Duty-factor laws for bias-temperature instability with atomic and molecular hydrogen

A p-channel transistor in an inverter is stressed while the input is low and recovers while it is high. In the reaction-diffusion picture, stress breaks passivated interface bonds, and the freed hydrogen diffuses into the gate stack. The model system here is switched at 1000 Hz with duty factor f = 0.5, where f is the stressed fraction of each period T.

Let N_AC be the density of broken bonds under switching and N_DC the density under constant stress at the same bias. Both start from an undamaged, hydrogen-free stack and are compared at the same elapsed time t, not at the same accumulated stress time. After many cycles:

• Atomic hydrogen: N_AC/N_DC = f^(1/2).
• Molecular hydrogen, interface reactions equilibrated within each phase: N_AC/N_DC = f^(1/3).
• Molecular hydrogen, switching faster than all interface reactions: N_AC/N_DC = f^(2/3).

THE MODEL

N(t) is the number of broken bonds per area, N₀ the initial number of passivated bonds per area, with N ≪ N₀, and h(t) the concentration of free hydrogen atoms at the interface. The switching function g(t) is 1 during stress and 0 during recovery. Bonds break and are repassivated according to

(1) dN/dt = k_F N₀ g − k_R N h.

Define K = k_F N₀/k_R. Under stress, equilibrium of (1) means h = K/N. In recovery it means h = 0, so the interface is a sink.

The free atoms occupy a thin interface layer of thickness δ. Beyond it, at x > 0, one species diffuses with concentration c(x,t) and constant diffusivity D in a half-space. Each diffusing particle carries p hydrogen atoms: p = 1 for H, p = 2 for H₂. With J the particle flux leaving the layer,

(2) δ dh/dt = k_F N₀ g − k_R N h − pJ,
(3) N = δh + p ∫₀^∞ c dx.

For atomic hydrogen, c(0,t) = h. For molecular hydrogen, the conversion 2H ⇌ H₂ supplies the flux

(4) J = a h² − b c(0,t), with κ = a/b.

Conversion equilibrium is therefore c(0,t) = κh². To treat both species together, set G = K for p = 1 and G = κK² for p = 2. Under constant stress at equilibrium, c(0,t) = G/N^p.

Since h is at most of order K/N, the layer content δh falls as N grows. At late times (3) becomes N = p ∫₀^∞ c dx.

DERIVATION 1: SOLVE THE WAVEFORM, THEN ADD UP THE DIFFUSED HYDROGEN IN TIME

Step 1. The waveform at the interface.

Over one cycle N is nearly constant. Let u = hN/K and τ = δ/(k_R N). When the flux pJ is small beside the reaction terms, (2) reads

τ du/dt = g − u.

Thus u relaxes towards 1 in stress and towards 0 in recovery. Let z = T/τ, and let u₀ and u₁ be the values at the start and end of stress. Relaxation over the two phases gives

u₁ = 1 − (1 − u₀) e^(−fz),
u₀ = u₁ e^(−(1−f)z).

Solving this pair,

u₁ = (1 − e^(−fz))/(1 − e^(−z)),
1 − u₀ = (1 − e^(−(1−f)z))/(1 − e^(−z)).

Averaging τ du/dt = g − u over a repeating cycle gives ⟨u⟩ = f. Multiplying it by u first gives ⟨u²⟩ = ⟨gu⟩, because the average of u du/dt is zero. The right side is the integral of u over the stress phase divided by T:

(5) ⟨u²⟩ = f − (1 − u₀)(1 − e^(−fz))/z
  = f − (1 − e^(−fz))(1 − e^(−(1−f)z))/[z(1 − e^(−z))].

For z → ∞, the reactions settle within each phase and ⟨u²⟩ → f. For z → 0, the fraction tends to f(1 − f), so ⟨u²⟩ → f².

With conversion equilibrium for H₂, the surface concentration is c(0,t) = G u^p/N^p. Its cycle average is

(6) ⟨c(0,t)⟩ = θG/N^p,

where θ = ⟨u^p⟩ has these values:

• H: θ = f.
• H₂, equilibrated phases: θ = f.
• H₂, fast switching: θ = f².

Step 2. The hydrogen content.

For a half-space that starts empty, superposing the responses to small steps of surface concentration gives

(7) ∫₀^∞ c dx = √(D/π) ∫₀^t c(0,s) (t − s)^(−1/2) ds.

As a check, a constant surface value c₀ gives the content 2c₀√(Dt/π), which is the integral of the profile c₀ erfc[x/(2√(Dt))].

Step 3. Why the average suffices.

Write u^p = θ + r(s). The ripple r has zero mean over each cycle and |r| ≤ 1. Take a trial law N = A s^n with pn < 1/2. The ripple then enters (7) with the weight

w(s) = s^(−pn) (t − s)^(−1/2).

The logarithm of w is convex, so w first falls and then rises. Over one full cycle the ripple integral is at most T times the variation of w in that cycle, because subtracting a constant from w changes nothing. Summed over all cycles but the first and last, the bound is T[w(T) + w(t − T)]. The first and last cycles contribute terms of the same orders. Compared with the mean contribution, which scales as t^(1/2−pn), these terms scale as (T/t)^(1−pn) and (T/t)^(1/2). Both vanish after many cycles.

Step 4. Solve for N.

Equations (3), (6) and (7) now give

(8) N(t) = pθG √(D/π) ∫₀^t N(s)^(−p) (t − s)^(−1/2) ds.

Insert N = A t^n. With B denoting the beta function,

A t^n = pθG √(D/π) A^(−p) B(1 − pn, 1/2) t^(1/2−pn).

Equal powers of t require n = 1/[2(p + 1)]. This is 1/4 for H and 1/6 for H₂, so pn is 1/4 or 1/3, consistent with pn < 1/2. The prefactor is

(9) A = [pθG √(D/π) B(1 − pn, 1/2)]^(1/(p+1)).

Constant stress has θ = 1 and the same remaining factors. Hence

(10) N_AC/N_DC = θ^(1/(p+1)).

Substituting the three values of θ gives f^(1/2), f^(1/3) and f^(2/3).

DERIVATION 2: AVERAGE THE RATE EQUATIONS, THEN RESCALE THE DIFFUSION PROFILE

This route uses neither the relaxation waveform (5) nor the time integral (7), and it needs no power law.

Step 1. Average the interface balance.

Average (1) over a cycle in which N changes by a small fraction. When the mean net growth rate is small beside f k_F N₀,

(11) ⟨h⟩ = fK/N.

For atomic hydrogen this is already the mean surface concentration, so θ = f. The result does not depend on how quickly h follows the switching.

For molecular hydrogen, average (4). When the mean net flux is small beside the opposing conversion fluxes,

(12) ⟨c(0,t)⟩ = κ⟨h²⟩.

The square makes the waveform matter:

• If the reactions equilibrate in each phase, h is either K/N or 0. Then h² = (K/N)h at all times, and (11) gives ⟨h²⟩ = f(K/N)². Thus θ = f.
• If switching outruns the reactions, h stays at its mean. Then ⟨h²⟩ = ⟨h⟩² = f²(K/N)². Thus θ = f².

The order of operations explains the difference. In the first case the system squares the stress level and then averages it; in the second it averages first and then squares.

Step 2. Separate mean and ripple in space.

Write the surface concentration as its slowly changing mean plus harmonics a_k cos(ω_k t + φ_k), where ω_k = 2πk/T. The diffusion equation turns each harmonic into the damped wave

a_k e^(−x/ℓ_k) cos(ω_k t + φ_k − x/ℓ_k), with ℓ_k = √(2D/ω_k).

Integrating over depth gives the hydrogen content of this wave:

(13) a_k (ℓ_k/√2) cos(ω_k t + φ_k − π/4).

The content amplitude is a_k √(DT/(2πk)), which is set by the period. The mean profile spreads over a depth proportional to √(Dt). The ripple's share of the content therefore falls as √(T/t), and after many cycles the mean profile C(x,t) determines N.

Step 3. Map constant stress onto switching.

The mean profile obeys

∂C/∂t = D ∂²C/∂x²,
C(x,0) = 0,
C(0,t) = θG/N^p,
N = p ∫₀^∞ C dx.

Let C₁(x,t) and N₁(t) be the solution for constant stress, θ = 1. Try C = λC₁ and N = λN₁ with a constant λ. The diffusion equation, the initial condition and the content relation are linear, so they remain satisfied. The surface condition becomes

λG/N₁^p = θG/(λ^p N₁^p).

Therefore λ^(p+1) = θ, and

N_AC/N_DC = λ = θ^(1/(p+1)).

With the values of θ from Step 1, this again gives f^(1/2) for H, f^(1/3) for H₂ with equilibrated phases, and f^(2/3) for H₂ with fast switching.

Atomic hydrogen lies between the two molecular limits at every duty factor 0 < f < 1, with equilibrated phases above it and fast switching below. The plot shows N_AC/N_DC against f after many cycles, with switching and constant stress compared at the same bias and elapsed time. The three curves meet at f = 0 and f = 1, and the vertical line marks the inverter's f = 0.5.

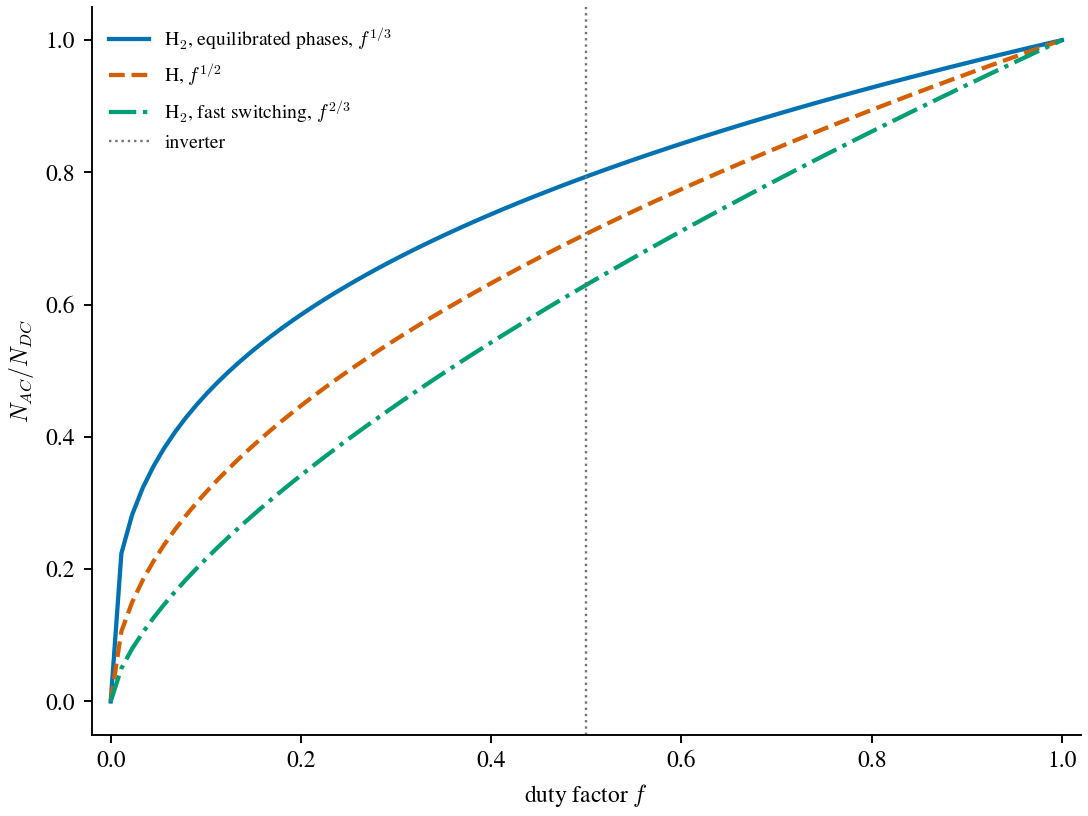

THE 50 PERCENT INVERTER

For f = 0.5, the ratios N_AC/N_DC are:

• Atomic hydrogen: 0.707.
• Molecular hydrogen, equilibrated phases: 0.794.
• Molecular hydrogen, fast switching: 0.630.

The frequency alone does not select between the two molecular laws. The selection depends on T compared with the interface reaction times. At 1000 Hz, T is 1 ms.

The ratios also fix the gain in lifetime. Let t_AC and t_DC be the times at which the same limit on N is reached. Since N grows as t^(1/[2(p+1)]), equation (10) gives

(14) t_AC/t_DC = θ^(−2).

For atomic hydrogen and for molecular hydrogen with equilibrated phases, the factor is f^(−2) = 4. For molecular hydrogen with fast switching it is f^(−4) = 16.

To see what "many cycles" means, take molecular hydrogen with equilibrated phases after 1000 s, or 1.00 × 10⁶ cycles. The surface concentration is then a square wave of height c₁, whose harmonics satisfy a_k ≤ 2c₁/(πk). Summing the amplitudes in (13), with c₁ held at its present value over the recent cycles, bounds the ripple content by (2c₁/π) ζ(3/2) √(DT/(2π)), where ζ is the Riemann zeta function. From Derivation 1, the mean content is f c₁ B(2/3, 1/2) √(Dt/π). Their ratio is

(15) ε = √2 ζ(3/2) √(T/t)/[π f B(2/3, 1/2)] = 0.0909 percent.

D has cancelled, so this bound needs no material parameter.

WHAT EACH ROUTE ASSUMES

Both routes assume:

• N ≪ N₀, an initially hydrogen-free half-space, constant D and one diffusing species.
• Rate constants that are the same in every cycle, with k_F = 0 during recovery.
• Many elapsed cycles, with a small fractional change of N in each.
• A constant-stress reference that has reached interface equilibrium.

Derivation 1 also assumes:

• The diffusive flux is small beside the reaction terms in (2), so that the waveform can be solved separately.
• For H₂, conversion equilibrium holds at the surface.
• For the f^(1/3) law, τ ≪ T in the cycles that determine the late-time content. For the f^(2/3) law, T ≪ τ throughout the period considered. Since τ = δ/(k_R N) falls as damage grows, the second condition must be checked at the largest N.
• The late-time solution follows a power law, which (8) then confirms.

Derivation 2 also assumes:

• The mean net rates are small beside the opposing rates averaged in (11) and (12).
• For H₂, h either reaches equilibrium in each phase or stays constant through the cycle. These two premises give the two molecular laws.
• The averaged diffusion problem has one solution that grows from the empty initial state, so the rescaled solution is the required one.